# An electron passes a ghost level

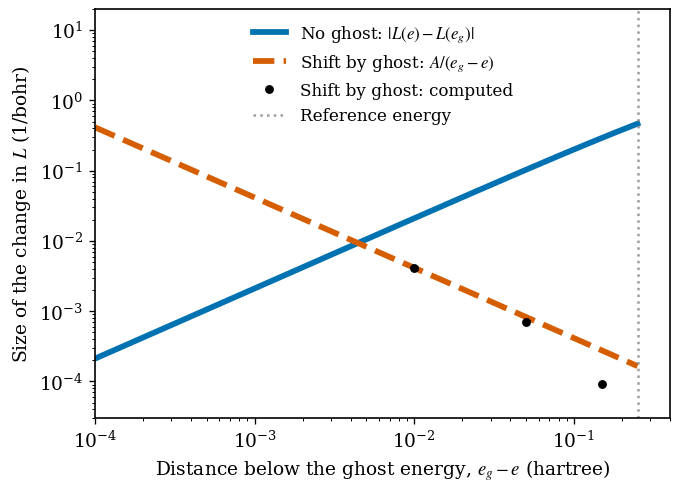

An electron in a hydrogen atom is described by the projector augmented-wave (PAW) method, which replaces its wave near the nucleus by a smoother one. For this test, an extra term was added to the Hamiltonian on purpose. It creates a "ghost", a spurious level at energy $e_g$ that real hydrogen lacks.

Follow the electron as its trial energy $e$ is lowered from just beneath the ghost, moving left to right in the figure. At each energy, $L=u'/u$ is the slope of its radial wave $u$ divided by its value, taken at 1.2 bohr from the nucleus. The black dots show how much the ghost changes $L$.

The extra term acts on the electron only through the overlap of its wave with a fixed function $g$. That function was built to have zero overlap with the electron's wave at the reference energy, the dotted line.

**Where does the dot belong when the electron reaches the dotted line?**

- **A.** At the end of the dashed line
- **B.** At the end of the solid line
- **C.** Below the dashed line, by the same factor as the last dot
- **D.** Nowhere on this axis

**Answer: D.** With zero overlap, the extra term does nothing to the wave, so the shift is exactly zero, and a logarithmic axis has no zero. The dots are already heading there: compare their gaps to the dashed line from left to right. At the last dot, the shift is only about a third of the dashed value.

**Why the others fail**

- **A:** $A/(e_g-e)$, with $A$ the ghost's strength, holds close to the ghost. It knows nothing of the vanishing overlap.
- **B:** The solid line is the ordinary change of $L$ between $e$ and $e_g$, calculated without a ghost.
- **C:** The factor is not constant; it grows along the electron's path.

A check of $L$ at the reference energy therefore passes, ghost or no ghost. The ghost's shift outweighs the ordinary change only to the left of the crossing, and an energy scan with much coarser steps than that distance can jump over it.